# Fock's projection when the screened charge is not constant

**Conventions.** Atomic units are used, with lengths in bohr and energies in hartree unless eV is written. The electron obeys the nonrelativistic Schrödinger equation in a static central potential, and the nucleus is a fixed point charge. The momentum wave function is $\phi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\psi(\mathbf r)\,d^3r$.

**The statement annotated.** An electron of energy $E=-p_0^2/2$ is bound in the potential $-\zeta/r$ of a screened charge $\zeta$. Momentum space is projected onto the three-sphere by

$$\xi=\frac{(2p_0\mathbf p,\;p_0^2-p^2)}{p_0^2+p^2}.\tag{1}$$

The Schrödinger equation becomes the integral equation of the harmonics of that sphere. The eigenvalue condition is $\zeta/p_0=n$, and the states are

$$\phi_{nlm}(\mathbf p)=\frac{4p_0^{5/2}}{(p^2+p_0^2)^2}\,Y_{nlm}(\xi),\tag{2}$$

with $Y_{nlm}$ normalised on the unit sphere.

The assumption examined in the comments below is that $\zeta$ is a constant, the same at every distance from the nucleus.

### 1. At "projected onto the three-sphere": one factor carries the geometry

Write the fourth component of $\xi$ as $\cos\chi$. Then $p=p_0\tan(\chi/2)$, so zero momentum is the north pole and infinite momentum is the south pole. Define

$$g=1+\cos\chi=\frac{2p_0^2}{p_0^2+p^2},$$

so that $\xi=(g\mathbf p/p_0,\;g-1)$. Let $q=|\mathbf p-\mathbf p'|$ be the momentum transfer, and let a prime mark quantities taken at $\mathbf p'$. Substitution in $|\xi-\xi'|^2=2-2\,\xi\cdot\xi'$ gives the chord between two points. For neighbouring points it shows that lengths are scaled by $g/p_0$ in every direction, which gives the volume element:

$$|\xi-\xi'|^2=\frac{gg'q^2}{p_0^2},\qquad d\Omega=\frac{g^3}{p_0^3}\,d^3p.\tag{3}$$

Any momentum wave function defines a function $\Phi$ on the sphere through

$$\phi(\mathbf p)=p_0^{-3/2}g^2\,\Phi(\xi),\tag{4}$$

which is (2) with $\Phi$ in place of $Y_{nlm}$. No property of the potential has been used so far.

### 2. At "becomes the integral equation": where the assumption enters

Describe a general central potential by a charge $\mathcal Z(q)$ that depends on momentum transfer,

$$\int V(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=-\frac{4\pi\mathcal Z(q)}{q^2}.$$

The potential $-\zeta/r$ has $\mathcal Z=\zeta$. The Schrödinger equation reads

$$(p^2+p_0^2)\,\phi(\mathbf p)=\frac1{\pi^2}\int\frac{\mathcal Z(q)}{q^2}\,\phi(\mathbf p')\,d^3p'.$$

By (4) the left side is $2p_0^{1/2}g\Phi$. On the right, the wave function supplies $g'^2$, the volume element $g'^{-3}$ and the denominator $gg'$. The powers of $g'$ cancel and one $g$ divides out:

$$p_0\,\Phi(\xi)=\frac1{2\pi^2}\int\frac{\mathcal Z(q)}{|\xi-\xi'|^2}\,\Phi(\xi')\,d\Omega',\qquad q=\frac{p_0\,|\xi-\xi'|}{\sqrt{gg'}}.\tag{5}$$

The latitudes of the two points survive in the argument of $\mathcal Z$. The assumption of a constant charge removes them. The kernel then depends on the chord alone and is invariant under all rotations of the sphere.

The converse also holds. Take two points an angle $\gamma$ apart, placed symmetrically about the north pole, so that $q=2p_0\tan(\gamma/4)$. Slide the pair along its great circle until one point approaches the south pole. The chord stays fixed while $q$ grows without bound. An invariant kernel therefore needs the same $\mathcal Z$ for all $q\ge 2p_0\tan(\gamma/4)$. Since $\gamma$ can be arbitrarily small, $\mathcal Z$ must be constant for all $q>0$.

### 3. At "the eigenvalue condition": the integral that gives $1/n$

By the Funk–Hecke theorem, an invariant kernel has the $n^2$ harmonics of degree $n-1$ as eigenfunctions with a common eigenvalue. That eigenvalue can be found from the member with $l=0$,

$$Y_n\equiv Y_{n00}=\frac{\sin n\chi}{\sqrt2\,\pi\sin\chi}.$$

Put $\xi$ at the north pole. The squared chord is then $4\sin^2(\chi/2)$, the volume element is $4\pi\sin^2\chi\,d\chi$, and the eigenvalue for unit charge is

$$\frac1{2\pi^2}\int_0^\pi\frac{\sin n\chi}{n\sin\chi}\,\frac{4\pi\sin^2\chi}{4\sin^2(\chi/2)}\,d\chi=\frac1{n\pi}\int_0^\pi\cot\frac\chi2\,\sin n\chi\,d\chi=\frac1n.$$

The last step uses $\cot(\chi/2)\sin n\chi=1+2\sum_{j=1}^{n-1}\cos j\chi+\cos n\chi$. With $\mathcal Z=\zeta$, equation (5) gives $p_0=\zeta/n$ and $E=-\zeta^2/2n^2$. The K-shell state, $n=1$, is the constant function on the sphere.

### 4. At "normalised on the unit sphere": there are two norms

Equations (3) and (4) give

$$\int|\phi|^2d^3p=\int(1+\cos\chi)\,|\Phi|^2d\Omega,\qquad \int|\Phi|^2d\Omega=\int\frac{p^2+p_0^2}{2p_0^2}\,|\phi|^2d^3p.\tag{6}$$

For a single harmonic, $|\Phi|^2$ is even under $\xi\to-\xi$ and $\cos\chi$ is odd. The cosine term drops out, and (2) is normalised as stated.

For a mixture $\Phi=\sum_nc_nY_n$ with real coefficients, the cosine term contributes. Since $2\cos\chi\,Y_n=Y_{n+1}+Y_{n-1}$, with $Y_0=0$, the physical norm is

$$N=\int|\phi|^2d^3p=\sum_nc_n^2+\sum_nc_nc_{n+1}.\tag{7}$$

A small admixture of $Y_2$ to $Y_1$ thus changes the norm at first order.

The second relation in (6) shows that every normalised state of finite kinetic energy is square integrable on the sphere. It can be expanded in the harmonics at one fixed $p_0$ as a discrete sum, with no integral over a continuum.

### 5. At "a screened charge": the assumption dropped

Take a nucleus of charge $Z$ with two K electrons. In the model used here, one electron moves in the field of the nucleus and of its partner, and the partner is a static cloud of unit charge with density $(b^3/\pi)e^{-2br}$. Exchange and correlation are not part of the model. The outer electrons are added in comment 11.

Poisson's equation gives

$$V=-\frac Zr+U(r),\qquad U(r)=\frac{1-(1+br)\,e^{-2br}}{r}.\tag{8}$$

The Fourier transform of the density is the form factor $F$, and

$$\mathcal Z(q)=Z-F(q),\qquad F(q)=\left(1+\frac{q^2}{4b^2}\right)^{-2}.$$

The charge runs from $Z-1$ at small momentum transfer to $Z$ at large transfer. By comment 2, the four-dimensional rotational symmetry is broken. Ordinary rotations remain, so $l$ and $m$ are conserved and the K-shell state is a mixture of the $Y_n$. Projecting (5) on $Y_n$ gives

$$p_0\,c_n=\frac Zn\,c_n-\sum_{n'}w_{nn'}c_{n'},\tag{9}$$

$$w_{nn'}=\frac1{2\pi^2}\iint\frac{Y_n(\xi)\,F(q)\,Y_{n'}(\xi')}{|\xi-\xi'|^2}\,d\Omega\,d\Omega'=\frac1{p_0}\int S_n\,U\,S_{n'}\,d^3r.$$

Here $S_n(r)$ is the position wave function that belongs to $Y_n$ through (4), and the second form follows by undoing the projection with (3). All the $S_n$ share the same $p_0$. By comment 3, $S_n$ is the Coulomb state of charge $np_0$ at energy $-p_0^2/2$.

### 6. At equation (9): the matrix in closed form

For $|t|<1$, the geometric series differentiated once gives

$$\sum_{n\ge1}n\,t^{n-1}\frac{\sin n\chi}{\sin\chi}=\frac{1-t^2}{(1-2t\cos\chi+t^2)^2}.$$

With $\kappa_t=p_0(1-t)/(1+t)$, the bracket in the denominator equals $(1+t)^2(p^2+\kappa_t^2)/(p^2+p_0^2)$. After multiplication by the prefactor in (2), the sum is proportional to $(p^2+\kappa_t^2)^{-2}$. The momentum wave function of $e^{-\kappa r}$ is $(2\pi)^{-3/2}\,8\pi\kappa/(p^2+\kappa^2)^2$, and hence

$$\sum_{n\ge1}n\,t^{n-1}S_n(r)=\sqrt{\frac{p_0^3}{\pi}}\;\frac{e^{-\kappa_tr}}{(1+t)^2}.\tag{10}$$

All matrix elements now follow from one integral,

$$\int U\,e^{-sr}\,d^3r=4\pi\left[\frac1{s^2}-\frac1{(s+2b)^2}-\frac{2b}{(s+2b)^3}\right],$$

taken at $s=\kappa_t+\kappa_u=2p_0(1-tu)/[(1+t)(1+u)]$. With $\beta=b/p_0$ and $D=1-tu+\beta(1+t)(1+u)$, the result is

$$\sum_{n,n'}nn'\,t^{n-1}u^{n'-1}\,w_{nn'}=\frac1{(1-tu)^2}-\frac1{D^2}-\frac{\beta(1+t)(1+u)}{D^3}.\tag{11}$$

The width of the cloud is an assumed parameter of the model. We set $\beta=1$, so that the orbitals of both electrons have the same decay constant; comment 10 derives the effect of another choice. Then $D=2+t+u$, and the right side of (11) is $(1-tu)^{-2}-2D^{-2}+(1-tu)D^{-3}$. The binomial series gives

$$w_{nn'}=\frac{\delta_{nn'}}{n}+(-1)^{n+n'}\binom{n+n'-2}{n-1}\frac{(n-n')^2-5(n+n')+4}{nn'\,2^{\,n+n'+2}}.\tag{12}$$

These are pure numbers. Equation (9) is now an eigenvalue problem for a fixed symmetric matrix, with $p_0$ as the eigenvalue. The first column of $w$ is

$$w_{11}=\frac58,\qquad w_{n1}=(-1)^n\,\frac{7-n}{2^{\,n+3}}\quad(n\ge2).$$

### 7. At $\zeta/p_0=n$ again: the first correction

Without $w$, the eigenvalues of (9) are $Z/n$, and the K-shell value $Z$ lies $Z/2$ above the next. Because $0<U<1/r$, and $1/r$ has the matrix $\delta_{nn'}/n$ in the same convention, the norm of $w$ is at most 1. By Kato's theorem, the perturbation series converges when the norm of the perturbation is less than half the gap. This is satisfied for $Z>4$, and the expansion parameter is $1/Z$.

Set $c_1=1$. The row $n=1$ of (9) gives

$$p_0=Z-\frac58+O(Z^{-1}).\tag{13}$$

In a row with $n\ge2$, the leading terms are $(Z-Z/n)\,c_n=-w_{n1}$. Therefore

$$c_n=\frac{(-1)^{n-1}}{Z}\,\frac{n(7-n)}{(n-1)\,2^{\,n+3}}+O(Z^{-2}),\tag{14}$$

$$\Phi=Y_1-\frac1Z\left(\frac5{16}Y_2-\frac3{32}Y_3+\frac1{32}Y_4-\dots\right)+O(Z^{-2}).$$

Equations (13) and (14) are the first correction. The momentum scale of the projection falls by $5/8$, and the K-shell function is no longer constant on the sphere.

### 8. At "the states are": what a change of charge can absorb

By (10), a pure exponential $e^{-\kappa_tr}$ has the coefficients $c_n=nt^{n-1}$. For $t$ of order $1/Z$, this gives $c_2=2t$, while the higher coefficients are of order $Z^{-2}$ or smaller. The $Y_2$ term of (14) is thus equivalent to changing the exponent to

$$\kappa_t=p_0(1-c_2)+O(Z^{-1})=Z-\frac5{16}+O(Z^{-1}).$$

The terms with $n\ge3$ in (14) are of order $1/Z$, so no choice of exponent absorbs them. They are a change of shape.

To find their effect, expand (10) about $r=0$. This gives $S_n(0)=(-1)^{n-1}\sqrt{p_0^3/\pi}$ and $S_n'(0)=-np_0S_n(0)$. At the north and south poles, $\sin n\chi/\sin\chi$ equals $n$ and $(-1)^{n-1}n$. Three sums therefore occur. With $j=n-1$, to first order,

$$A=\sum_n(-1)^{n-1}c_n=1+\frac1{16Z}\sum_{j\ge1}\frac{6/j+5-j}{2^j}=1+\frac{3+6\ln2}{16Z},$$

$$B=\sum_n(-1)^{n-1}nc_n=1+\frac1{16Z}\sum_{j\ge1}\frac{6/j+11+4j-j^2}{2^j}=1+\frac{13+6\ln2}{16Z},$$

$$C=\sum_nnc_n=1+\frac1{16Z}\sum_{j\ge1}\frac{6/j+11+4j-j^2}{(-2)^j}=1-\frac{121/27+6\ln(3/2)}{16Z}.$$

The norm (7) is $N=1-5/(16Z)$ to the same order.

For any quantity, define $\zeta_{\rm eff}$ as the constant charge for which the $n=1$ state of (2) gives the same value as the normalised corrected state. Write $\zeta_{\rm eff}=Z-\sigma+O(Z^{-1})$, which defines a screening constant $\sigma$. Inserting (13) and the sums gives the last column of the table.

| Quantity | Value for constant charge | $\zeta_{\rm eff}$ | $\sigma$ |
|---|---|---|---|
| $p_0^2/2$ | $\zeta^2/2$ | $p_0$ | $\frac58$ |
| $\phi(0)$ | $(2\sqrt2/\pi)\,\zeta^{-3/2}$ | $p_0(N/C^2)^{1/3}$ | $\frac{703}{1296}-\frac14\ln\frac32$ |
| $\langle1/r\rangle$ | $\zeta$ | $(p_0/N)\sum_nc_n^2/n$ | $\frac5{16}$ |
| $\psi(0)^2$ | $\zeta^3/\pi$ | $p_0(A^2/N)^{1/3}$ | $\frac{19}{48}-\frac14\ln2$ |
| $\lim_{p\to\infty}p^4\phi$ | $(2\sqrt2/\pi)\,\zeta^{5/2}$ | $p_0(B^2/N)^{1/5}$ | $\frac{19}{80}-\frac3{20}\ln2$ |

The five constants differ, so a single screened charge cannot reproduce any two of these quantities to first order.

The slope at the nucleus checks the result. Since $U(0)=b$ is finite, Kato's cusp condition requires $\psi'(0)/\psi(0)=-Z$. The state with a constant screened charge gives $-\zeta$ and violates it. The corrected state gives

$$\frac{\psi'(0)}{\psi(0)}=-p_0\frac BA=-\left(Z-\frac58\right)\left(1+\frac5{8Z}\right)+O(Z^{-1})=-Z+O(Z^{-1}).$$

The admixed harmonics restore the bare nuclear charge in the cusp.

### 9. At equations (13) and (14): the size for aluminium

Take $Z$ = 13. The numbers below belong to the model of comment 5 with the assumed ratio $\beta$ = 1. Each first-order value is set beside the result of diagonalising (9), with the elements (12), in the first 24 harmonics.

| Coefficient | First order | Diagonalisation |
|---|---|---|
| $c_2$ | -0.02404 | -0.02510 |
| $c_3$ | 0.00721 | 0.00777 |
| $c_4$ | -0.00240 | -0.00267 |

The leading change of shape, $c_3$, has 30 % of the amplitude of the term that a new exponent absorbs.

As the reference state, take (2) with the constant charge $\zeta=Z-5/16$ = 12.6875, which absorbs $c_2$. A quantity proportional to $\zeta^k$ then has the first-order relative correction $k(5/16-\sigma)/Z$, shown in the last column.

| Quantity | $\sigma$ | $Z-\sigma$ | $\zeta_{\rm eff}$ by diagonalisation | Correction (%) |
|---|---|---|---|---|
| $p_0^2/2$ | 0.625 | 12.375 | 12.379 | -4.8 |
| $\phi(0)$ | 0.441 | 12.559 | 12.566 | 1.5 |
| $\langle1/r\rangle$ | 0.3125 | 12.6875 | 12.696 | 0 |
| $\psi(0)^2$ | 0.223 | 12.777 | 12.785 | 2.1 |
| $\lim p^4\phi$ | 0.134 | 12.866 | 12.870 | 3.4 |

The first-order effective charges spread over 0.49 units of charge. They differ from the diagonalisation by at most 0.0087, less than a tenth of that spread. Relative to the reference state, the corrected momentum wave function is larger both at $p=0$ and in the tail, and the change in the tail is the greater.

The momentum $p$ runs on a logarithmic axis in the figure, which shows the relative change of the normalised $\phi(p)$ from the reference state, to first order and by diagonalisation, for $Z$ = 13 and $\beta$ = 1. The first-order change starts from 1.5 % at small momentum, becomes negative around $p=p_0$ and rises to 3.4 % in the tail. The diagonalisation follows it closely: the change of shape moves weight from momenta near $p_0$ towards both poles of the sphere.

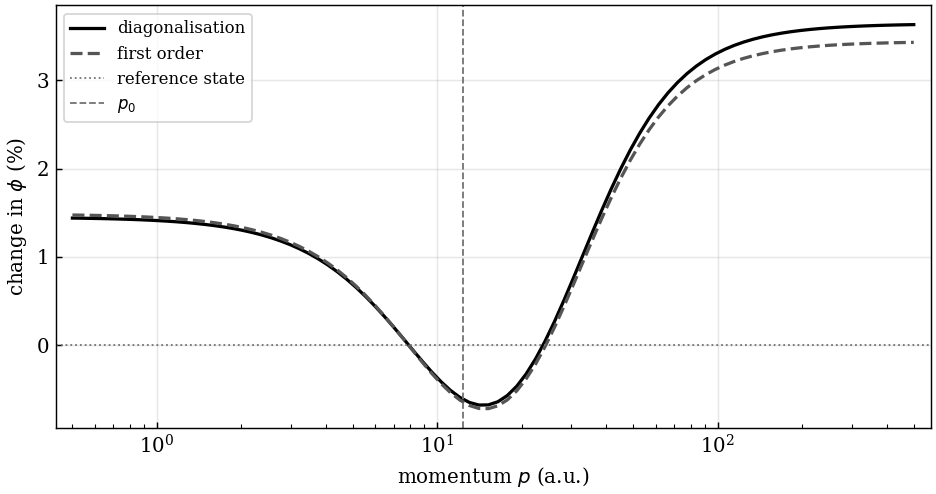

The energy $-p_0^2/2$ is -2299 eV for the bare nucleus, -2190 eV for the reference charge and -2084 eV with (13). The constant charge that reproduces $\langle1/r\rangle$ thus binds the electron too strongly by 107 eV.

### 10. At "$O(Z^{-1})$": the next term and the width of the cloud

Second-order perturbation theory in (9) adds $a/Z$ to $p_0$, where

$$a=\sum_{n\ge2}\frac{n\,w_{n1}^2}{n-1}=\frac1{256}\sum_{j\ge1}\frac{j^2-11j+24+36/j}{4^j}=\frac{13}{864}+\frac9{64}\ln\frac43.$$

For aluminium this gives $p_0$ = 12.3793, against 12.3795 from the diagonalisation. The energy changes by $-p_0a/Z$, which is -1.44 eV.

The choice of $\beta$ enters at the same order. Setting $t=u=0$ in (11) gives

$$w_{11}=1-\frac1{(1+\beta)^2}-\frac{\beta}{(1+\beta)^3},$$

whose slope at $\beta=1$ is $5/16$. If $b=p_0+\delta$ with $\delta$ of order one, then $\beta-1=\delta/Z$ to leading order. The elements of $w$ change at order $1/Z$, which leaves (13), (14) and the five screening constants as they stand. The eigenvalue $p_0$ moves by $-5\delta/(16Z)$.

Giving the cloud the exponent found in comment 8 means $\delta=5/16$, and raises the energy by 2.53 eV. This shift and the second-order shift are each less than a twentieth of the 107 eV correction.

### 11. At $E=-p_0^2/2$: the outer electrons move the energy zero

Model the remaining $Q$ = 11 electrons of aluminium as a thin spherical shell of assumed radius $R$ = 0.6 bohr. By Gauss's law, the shell adds $Q/R$ to the potential energy inside it and $Q/r$ outside. This is a constant $Q/R$ plus a remainder $Q(1/r-1/R)$ confined to $r>R$.

The constant leaves every equation on the sphere unchanged, provided that $p_0$ is defined by

$$E=\frac QR-\frac{p_0^2}{2}.$$

The remainder, averaged over the leading state $S_1$, shifts the energy by

$$4p_0^3Q\int_R^\infty\left(\frac1r-\frac1R\right)e^{-2p_0r}\,r^2\,dr=-\frac QR\,(1+p_0R)\,e^{-2p_0R}.$$

With $p_0$ from (13), the constant is 499 eV and the shift from the remainder is −1.5 meV. The model's K level lies at -1585 eV.

Reading $p_0$ from this level as $\sqrt{-2E}$ would give 10.79, whereas the projection that yields (14) has $p_0$ = 12.375. The outer shell therefore shifts the level by more than the partner electron does, but its constant part changes no coefficient $c_n$. The admixture (14) comes from the partner, whose charge lies within the region that the K electron occupies.